Lecturer: Take a row of identical Pd contacts on a strip of p-type InGaAs. Each spans the strip's width W = 2000 nm and has a drawn length L = 150 nm along the current. We want the contact resistivity ρ_c and the sheet resistance R_sk under the metal. The readings are made up for this exercise, so what we infer belongs to a model and not to real Pd on InGaAs. Between neighbouring contacts a drawn gap d apart, the resistance R, free of lead resistance, is:

d = 200 nm: R = 107.4 Ω
d = 400 nm: R = 149.9 Ω
d = 600 nm: R = 193.3 Ω
d = 800 nm: R = 236.3 Ω

Each reading has a standard error σ = 0.3 Ω. Next we drive a current I₀ into one contact from its neighbour and read the potential of the next contact on the far side, which draws no current, relative to the collecting metal. Dividing by I₀ gives the end resistance, R_e = 12.2 Ω, with standard error σ_e = 0.1 Ω. All reading errors are independent, and W is taken as known.

Student: That last reading looks redundant. A straight line through the others already gives the contact resistance.

Lecturer: It gives one number for two unknowns. With a uniform sheet resistance R_sh in the gaps and a front resistance R_f for each contact,

R = 2R_f + R_sh d/W.

Let d̄ be the mean gap and S = Σ(d − d̄)². In a least-squares fit the mean reading and the slope are uncorrelated, with variances σ²/4 and σ²/S. The intercept therefore has variance σ²(1/4 + d̄²/S), and R_f has half its standard error. We get R_sh = 430.1 ± 1.3 Ω per square and R_f = 32.10 Ω, with σ_f = 0.18 Ω.

Student: And how does R_f depend on the unknowns?

Lecturer: Assume an ohmic interface, uniform ρ_c and R_sk, an equipotential metal, and a layer thin enough to have a single potential at each position. Let x run from the front edge, x = 0, to the back edge, x = L. Call the layer's potential relative to the metal V(x), and its current I(x). Ohm's law along the layer and across the interface gives

dV/dx = −R_sk I/W,  dI/dx = −W V/ρ_c.

Hence d²I/dx² = I/L_Tk², with the transfer length L_Tk = √(ρ_c/R_sk). The boundary conditions are I(0) = I₀ and I(L) = 0. Writing u = L/L_Tk and Z = ρ_c/(W L_Tk) = R_sk L_Tk/W,

I(x) = I₀ sinh[(L − x)/L_Tk]/sinh u,
V(x) = I₀ Z cosh[(L − x)/L_Tk]/sinh u.

Student: No current reaches the back edge. Why should there be a voltage there?

Lecturer: Zero current makes the slope of V vanish there, while V itself stays positive. The strip beyond carries no current, so it passes V(L) unchanged to the probe. Thus

R_f = V(0)/I₀ = Z coth u,
R_e = V(L)/I₀ = ρ_c/(W L_Tk sinh u) = Z/sinh u,
R_f/R_e = cosh u.

Since cosh u rises monotonically from 1, any pair with R_f > R_e > 0 fixes one positive u. The identity cosh²u − sinh²u = 1 then supplies Z:

u = arcosh(R_f/R_e),  Z = √(R_f² − R_e²),
L_Tk = L/u,  ρ_c = W L Z/u,  R_sk = W Z u/L.

Our data give u = 1.62 and Z = 29.7 Ω. So L_Tk = 92.5 nm, ρ_c = 5.49 × 10⁻⁸ Ω cm² and R_sk = 642 Ω per square.

Student: I could have set R_sk = R_sh and saved a measurement. It's the same layer.

Lecturer: Nothing in our premises says the metal leaves it unchanged, so test that. Your assumption turns the front resistance into (coth u)/u = R_f W/(R_sh L), whose root is u = 1.20. You would report ρ_c = 6.68 × 10⁻⁸ Ω cm², which is 22% above mine. You would also predict R_e = 17.7 Ω, against the reading of 12.2 Ω.

Student: But you subtract squares and take an inverse cosh. That could amplify the noise enough to fake the difference between R_sk and R_sh.

Lecturer: Then propagate it, to first order. Put f = δR_f/R_f, e = δR_e/R_e and ℓ = δL/L. Differentiating cosh u = R_f/R_e and Z² = R_f² − R_e² gives

δu/u = k(f − e),  δZ/Z = f + q(f − e),

where k = (coth u)/u and q = 1/sinh²u. Consequently

δL_Tk/L_Tk = ℓ − k f + k e,
δρ_c/ρ_c = ℓ + (1 + q − k) f + (k − q) e,
δR_sk/R_sk = −ℓ + (1 + q + k) f − (q + k) e.

Here k = 0.666 and q = 0.169. The standard deviations of f and e are 0.57% and 0.82%. They are independent, so their contributions add in quadrature, giving 0.67% for L_Tk, 0.50% for ρ_c and 1.3% for R_sk.

Student: You've left out ℓ. With contacts this short I don't trust the drawn length.

Lecturer: Let every contact be longer than drawn by a common amount Δ, with its centre fixed. Then every gap is shorter by Δ. The slope is unchanged, but the true R_f exceeds the fitted one by R_sh Δ/(2W). One cause thus produces two corrections,

ℓ = Δ/L,  f = R_sh Δ/(2W R_f),

with e = 0, and we must add them with their signs before squaring. Assume that Δ has zero mean and a standard deviation of 5 nm, independent of the electrical noise. A positive Δ of that size changes L_Tk by 2.2%, ρ_c by 4.2% and R_sk by −0.26%.

So the offset dominates the error of ρ_c, while in R_sk its two terms largely cancel for these data. In quadrature with the noise, R_sk has a standard error of 8.2 Ω per square. Whatever their correlation, the standard error of a difference is at most the sum of the two standard errors. The difference R_sk − R_sh = 212 Ω per square is more than ten times that sum.

Student: Then make the contact much shorter. The end signal grows, and everything should improve.

Lecturer: Take u → 0 in the error formulas, with ℓ = 0. Then k − q → 2/3, so δρ_c/ρ_c → f/3 + 2e/3, and ρ_c stays well determined. But q + k grows as 2/u². The layer under the metal becomes an equipotential and R_f/R_e tends to 1, so R_sk must come from a small difference between two large readings.

Student: Then make it long.

Lecturer: Then R_e falls as 2Z exp(−u) and sinks below σ_e. Hold Z, σ_f and σ_e fixed and vary the length. The relative electrical error of R_sk is

(1/Z) √{[(1 + q + k) σ_f tanh u]² + [(q + k) σ_e sinh u]²}.

This first-order expression grows as 1/u for short contacts and as exp(u)/u for long ones. At L = 20 nm it is 6.6%. Minimising it numerically gives 1.2% at u = 2.1, that is, at L = 192 nm.

The relative electrical error of R_sk is plotted against the contact length, together with those of L_Tk and ρ_c, all to first order and with L_Tk = 92.5 nm, Z = 29.7 Ω, σ_f = 0.18 Ω and σ_e = 0.1 Ω held fixed. Short contacts spoil R_sk and L_Tk but not ρ_c, while long ones spoil all three as the end signal fades. Our L = 150 nm lies close to the broad minimum for R_sk.

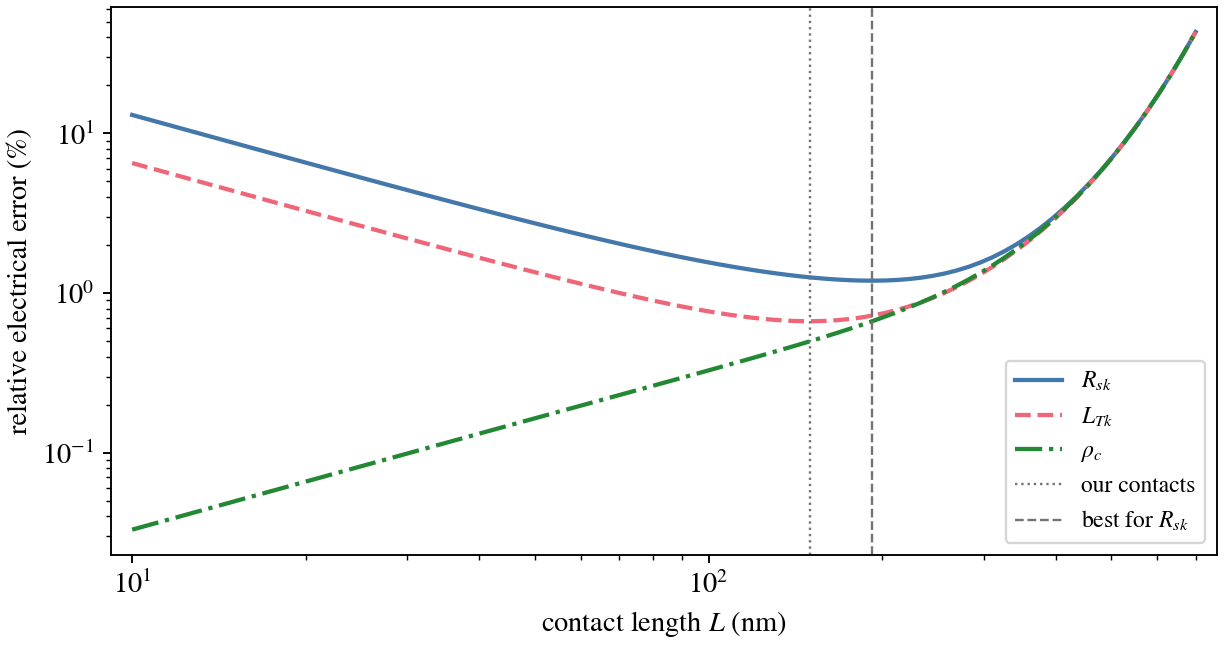

Student: One objection remains. Two unknowns will fit any two readings with R_f > R_e > 0. You haven't tested the model.

Lecturer: That takes a further reading. Doubling the length doubles u and leaves Z unchanged. Since sinh 2u = 2 sinh u cosh u, the model requires

R_e(2L) = R_e(L)²/[2R_f(L)].

With the drawn lengths, our data predict 2.32 Ω, whereas your assumption R_sk = R_sh predicts 4.86 Ω. The exercise's last made-up reading, on a contact of twice the length, is 2.4 ± 0.1 Ω. It agrees with the first prediction within its own standard error and misses the second by more than ten times that error.

Student: So the model passes that test with a separate sheet resistance under the metal. With noise and edge offset combined, it gives L_Tk = 92.5 nm to 2.3%, ρ_c = 5.49 × 10⁻⁸ Ω cm² to 4.2%, and R_sk = 642 Ω per square to 1.3%.